# The coarse-grained entropy inequality

## Premises and definitions

**P1 (dynamics).** The state $z$ moves in an accessible region $A$ of finite measure $\Omega=\mu(A)$. The motion is a group of maps $\Phi_t$ of $A$ onto itself that preserve $\mu$ and are invertible up to sets of measure zero. For Hamiltonian motion with $f$ degrees of freedom, Liouville's theorem supplies such a measure: $d\mu=d^fq\,d^fp/h^f$ on a region, or the microcanonical measure on an energy surface, made dimensionless by a fixed constant. I call $\mu$ the volume in either case.

**P2 (ensemble).** The initial density $\rho_0$ is bounded, non-negative and normalised. The motion carries it along: $\rho_t(z)=\rho_0(\Phi_{-t}z)$.

**P3 (cells).** The region $A$ is divided into finitely many fixed, disjoint cells $C_i$ of volumes $\omega_i>0$.

I define the cell probabilities and the coarse-grained density by

$$P_i=\int_{C_i}\rho\,d\mu,\qquad \bar\rho(z)=\frac{P_i}{\omega_i}\quad\text{for }z\in C_i. \tag{1}$$

Since $\sum_iP_i=1$, the density $\bar\rho$ is normalised. With the convention $0\ln0=0$, the Gibbs entropy and the coarse-grained entropy are

$$S_G=-k_B\int_A\rho\ln\rho\,d\mu,\qquad S_{cg}=-k_B\int_A\bar\rho\ln\bar\rho\,d\mu=-k_B\sum_iP_i\ln\frac{P_i}{\omega_i}. \tag{2}$$

Both are finite, because the integrands are bounded and $\Omega$ is finite.

## Step 1: an elementary inequality

The function $y-1-\ln y$ vanishes at $y=1$. Its derivative $1-1/y$ is negative below that point and positive above it. Hence $\ln y\le y-1$ for $y>0$, with equality at $y=1$ alone. I put $y=b/a$ and multiply by $-a$:

$$a\ln\frac ab\ \ge\ a-b\qquad(a\ge0,\ b>0). \tag{3}$$

The case $a=0$ holds by inspection, and equality requires $a=b$.

Now I take two normalised densities $\rho$ and $g$, with $\rho=0$ almost everywhere on the set where $g=0$. Integrating (3) over the set where $g>0$ gives

$$D(\rho\|g)\equiv\int\rho\ln\frac{\rho}{g}\,d\mu\ \ge\ \int(\rho-g)\,d\mu=0, \tag{4}$$

with equality if and only if $\rho=g$ almost everywhere.

## Step 2: the Gibbs entropy is constant

I substitute $z=\Phi_tz'$ in (2). By P1 neither the measure nor the domain changes, and by P2 $\rho_t(\Phi_tz')=\rho_0(z')$. Therefore

$$S_G(t)=-k_B\int_A\rho_0(z')\ln\rho_0(z')\,d\mu(z')=S_G(0). \tag{5}$$

## Step 3: averaging over cells cannot lower the entropy

In a cell with $P_i=0$ the density $\rho$ vanishes almost everywhere, so $g=\bar\rho$ is admissible in (4). In every other cell $\ln\bar\rho$ is a constant and comes out of the integral:

$$\int_A\rho\ln\bar\rho\,d\mu=\sum_iP_i\ln\frac{P_i}{\omega_i}=-\frac{S_{cg}}{k_B}.$$

Subtracting the two entropies, I obtain the coarse-grained entropy inequality

$$\boxed{S_{cg}-S_G=k_B\,D(\rho\|\bar\rho)\ \ge\ 0.} \tag{6}$$

Equality holds if and only if $\rho$ is constant on each cell, up to sets of measure zero.

## Step 4: comparison with the initial time

I write (6) at times $t$ and $0$ and subtract. The Gibbs entropies cancel by (5):

$$S_{cg}(t)-S_{cg}(0)=k_B\left[D(\rho_t\|\bar\rho_t)-D(\rho_0\|\bar\rho_0)\right].$$

To remove the negative term I add a premise.

**P4 (preparation).** The initial density is uniform on each cell: $\rho_0=\bar\rho_0$.

Then

$$S_{cg}(t)-S_{cg}(0)=k_B\,D(\rho_t\|\bar\rho_t)\ \ge\ 0. \tag{7}$$

The sign of $t$ has not entered, so (7) also holds for $t<0$. It compares each instant with the instant of preparation and does not order two later instants.

## Step 5: upper bound and long-time limit

Applying (4) to $\bar\rho$ and the uniform density $1/\Omega$ gives

$$k_B\ln\Omega-S_{cg}=k_B\,D(\bar\rho\,\|\,1/\Omega)\ \ge\ 0, \tag{8}$$

with equality if and only if $P_i=\omega_i/\Omega$ in every cell.

Under P4 the density $\rho_t$ has the value $P_j(0)/\omega_j$ on the image $\Phi_tC_j$. Integration over $C_i$ yields

$$P_i(t)=\sum_jK_{ij}(t)P_j(0),\qquad K_{ij}(t)=\frac{\mu(C_i\cap\Phi_tC_j)}{\omega_j}. \tag{9}$$

The motion is called mixing if $\mu(C\cap\Phi_tB)\to\mu(C)\mu(B)/\Omega$ as $t\to\infty$ for all measurable sets $B$ and $C$. Applied to pairs of cells, this gives

$$K_{ij}(t)\to\frac{\omega_i}{\Omega}. \tag{10}$$

By (9), $P_i(t)\to\omega_i/\Omega$. The finite sum in (2) is continuous in the $P_i$, so

$$\lim_{t\to\infty}S_{cg}(t)=k_B\ln\Omega. \tag{11}$$

The argument used mixing through (10), so (10) by itself suffices for (11).

An invariant set $B$ with $0<\mu(B)<\Omega$ rules out mixing: the choice $C=B$ would demand $\mu(B)=\mu(B)^2/\Omega$. A conserved quantity that splits $A$ in this way must therefore be fixed in the definition of $A$ before mixing can hold.

## Step 6: repeated coarse graining

The cells partition $A$, and so do their images, which keep their volumes. Summing the overlaps in (9) over either index gives

$$\sum_iK_{ij}=1,\qquad\sum_jK_{ij}\,\omega_j=\omega_i. \tag{12}$$

For cells of equal volume both the rows and the columns sum to one, so $K$ is doubly stochastic.

I now change the evolution by a further premise.

**P5 (resetting).** After each interval $\tau$, the density is replaced by its cell average.

Every interval then starts from a state obeying P4, so one step maps $P$ to $P'=K(\tau)P$. I write $d_j=P_j/\omega_j$ and $d_i'=P_i'/\omega_i$. The first rule in (12) and the definition of $P'$ turn both entropies into double sums, and (3) bounds their difference:

$$S_{cg}'-S_{cg}=k_B\sum_{i,j}K_{ij}\,\omega_j\,d_j\ln\frac{d_j}{d_i'}\ \ge\ k_B\sum_{i,j}K_{ij}\,\omega_j\,(d_j-d_i')=0. \tag{13}$$

Rows with $d_i'=0$ have $K_{ij}d_j=0$ for all $j$ and contribute nothing. The last equality follows from (12), which reduces the sum to $\sum_jP_j-\sum_iP_i'=0$.

Under P5, therefore, $S_{cg}$ is non-decreasing from step to step, for equal or unequal cells. After $n$ steps this process is governed by $K(\tau)^n$, whereas the undisturbed motion is governed by $K(n\tau)$.

## Illustration: collisionless N₂ between specular walls

### Model

I treat the molecules as non-interacting point masses with $m$ = 28 amu, between specular walls at $x=0$ and $x=L$, where $L$ = 10 cm. All entropies refer to the motion of one molecule normal to the walls, with $d\mu=m\,dx\,dv/h$.

Free flight maps $(x,v)$ to $(x+vt,v)$. A flight with one reflection maps it to $(2L-x-vt,-v)$ or $(-x-vt,-v)$. Each map has Jacobian 1 and conserves $|v|$, so the region $0\le x\le L$, $|v|\le u$ satisfies P1.

I take two cells, the left and right halves of the gap, each with the whole velocity range. Their volumes are $\omega=muL/h$, and $\Omega=2\omega$. The assumed initial state is uniform on the left cell, so P4 holds. Its flat velocity distribution has $\langle v^2\rangle=u^2/3$, which I set equal to $k_BT/m$ at $T$ = 300 K. For this model

- $u=\sqrt{3k_BT/m}$ = 517 m/s,
- $L/u$ = 0.193 ms,
- $S_G/k_B=S_{cg}(0)/k_B=\ln\omega$ = 22.012.

### Occupation of the left cell

I unfold the reflections by writing $X=x_0+vt$. The true position is the distance from $X$ to the nearest multiple of $2L$, and the molecule is in the left cell when this distance is below $L/2$. The change $(x_0,v)\to(-x_0,-v)$ leaves the distance unaltered, and the velocity distribution is even. I may therefore take $x_0$ uniform on $(-L/2,L/2)$.

At fixed $v$, the probability of the left cell is the fractional overlap of this interval, shifted by $vt$, with its unshifted copies spaced $2L$ apart. With $\xi=vt/L$, the overlap is the even function $\Lambda(\xi)$ of period 2 that equals $1-|\xi|$ for $|\xi|\le1$. Averaging over $v$, with $s=ut/L>0$, gives the probability

$$w(s)=\frac1s\int_0^s\Lambda(\xi)\,d\xi .$$

Between the integers $\nu$ and $\nu+1$ I have $\Lambda-\tfrac12=(-1)^\nu\left[\tfrac12-(\xi-\nu)\right]$, which integrates to zero over the full interval. With $\nu=\lfloor s\rfloor$ and $r=s-\nu$, the remaining partial interval gives

$$w(s)=\frac12+(-1)^\nu\,\frac{r(1-r)}{2s}. \tag{14}$$

By (2), the entropy change $\Delta S=S_{cg}(t)-S_{cg}(0)$ is

$$\frac{\Delta S}{k_B}=-w\ln w-(1-w)\ln(1-w). \tag{15}$$

This is non-negative, as (7) requires. It is symmetric about $w=\tfrac12$ and has derivative $\ln[(1-w)/w]$, so it falls from its maximum $\ln2$ as $|w-\tfrac12|$ grows.

### Consequences

**The limit is reached without mixing.** The set $|v|<u/2$ is invariant and has volume $\Omega/2$, so the motion is not mixing. By (12), however, $K$ has diagonal entries $w$ and off-diagonal entries $1-w$, and (14) gives $|w-\tfrac12|\le1/(8s)$. Thus (10) holds and $\Delta S\to k_B\ln2$. This is phase mixing: each speed gives a periodic $\Lambda$, and the average over speeds converges.

**The approach is not monotonic.** At $s=1$, $w=\tfrac12$ and the bound (8) is attained. For $1\le s\le2$, (14) becomes $w=s/2+1/s-1$, with a minimum $w=\sqrt2-1$ at $s=\sqrt2$. The entropy therefore falls between $s=1$ and $s=\sqrt2$. Taking $s=1$ as a new time origin shows that $S_{cg}$ can drop below its starting value when P4 is not imposed.

**Resetting makes it monotonic.** For an assumed reset interval $\tau=L/(2u)$, the diagonal entry of $K(\tau)$ is $w(\tfrac12)=\tfrac34$. Each step multiplies the deviation from $\tfrac12$ by $2w(\tfrac12)-1=\tfrac12$, so after $n$ steps $w_n=\tfrac12+2^{-(n+1)}$.

The table evaluates (15) for both evolutions, with $n=2s$.

| $s$ | $t$ (ms) | $w$, undisturbed | $\Delta S/k_B$, undisturbed | $\Delta S/k_B$, with resets |
|---|---|---|---|---|
| 0 | 0 | 1 | 0 | 0 |
| 1/2 | 0.0967 | 0.7500 | 0.5623 | 0.5623 |
| 1 | 0.193 | 0.5000 | 0.6931 | 0.6616 |
| 3/2 | 0.290 | 0.4167 | 0.6792 | 0.6853 |
| 2 | 0.387 | 0.5000 | 0.6931 | 0.6912 |
| 5/2 | 0.484 | 0.5500 | 0.6881 | 0.6927 |

In the undisturbed model gas, $S_{cg}/k_B$ rises from 22.012 to $\ln\Omega$ = 22.705 at 0.193 ms. It then loses 0.0148 by 0.274 ms and tends to $\ln\Omega$ again at long times, while $S_G/k_B$ stays at 22.012 throughout.

The undisturbed entropy touches its upper bound at $s=1,2,3$ and dips in between, most deeply at $s=\sqrt2$. The figure shows this in $\Delta S/k_B$ from (14) and (15), plotted against $s=ut/L$ with the early rise from zero left out. The points, for the first five resets at intervals $\tau=L/(2u)$, climb towards the same bound $\ln2$ without ever falling, as (13) requires.

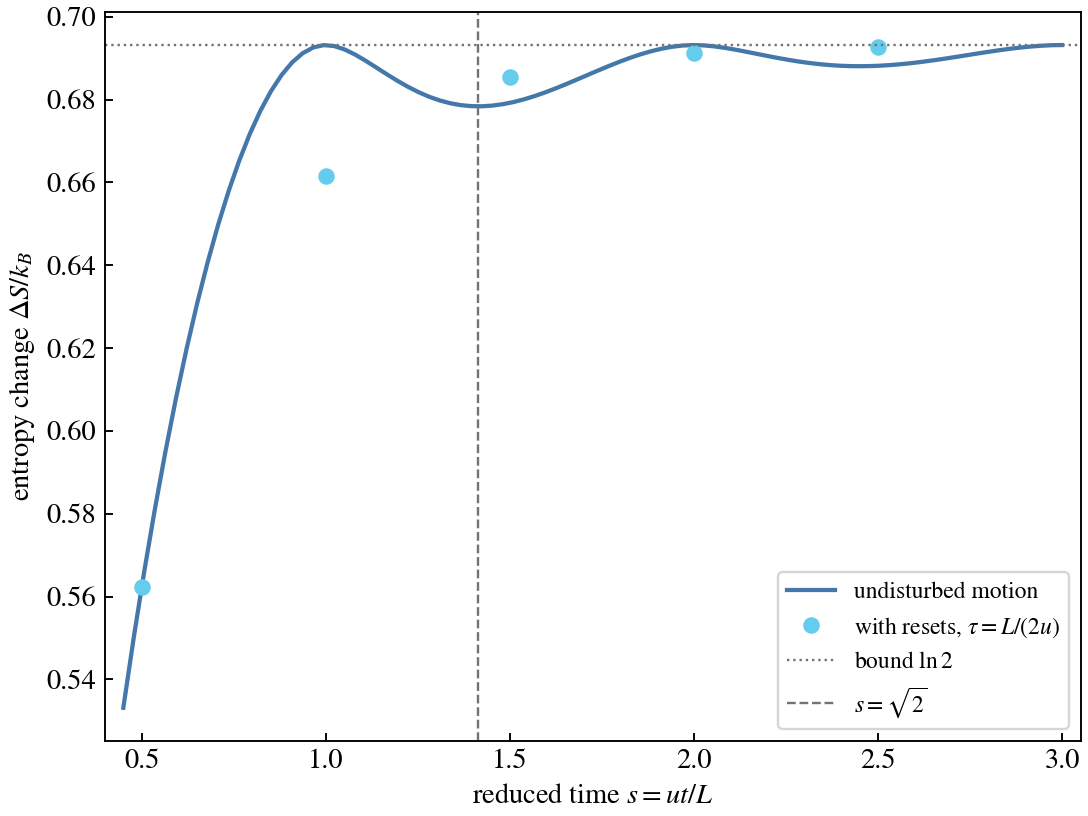

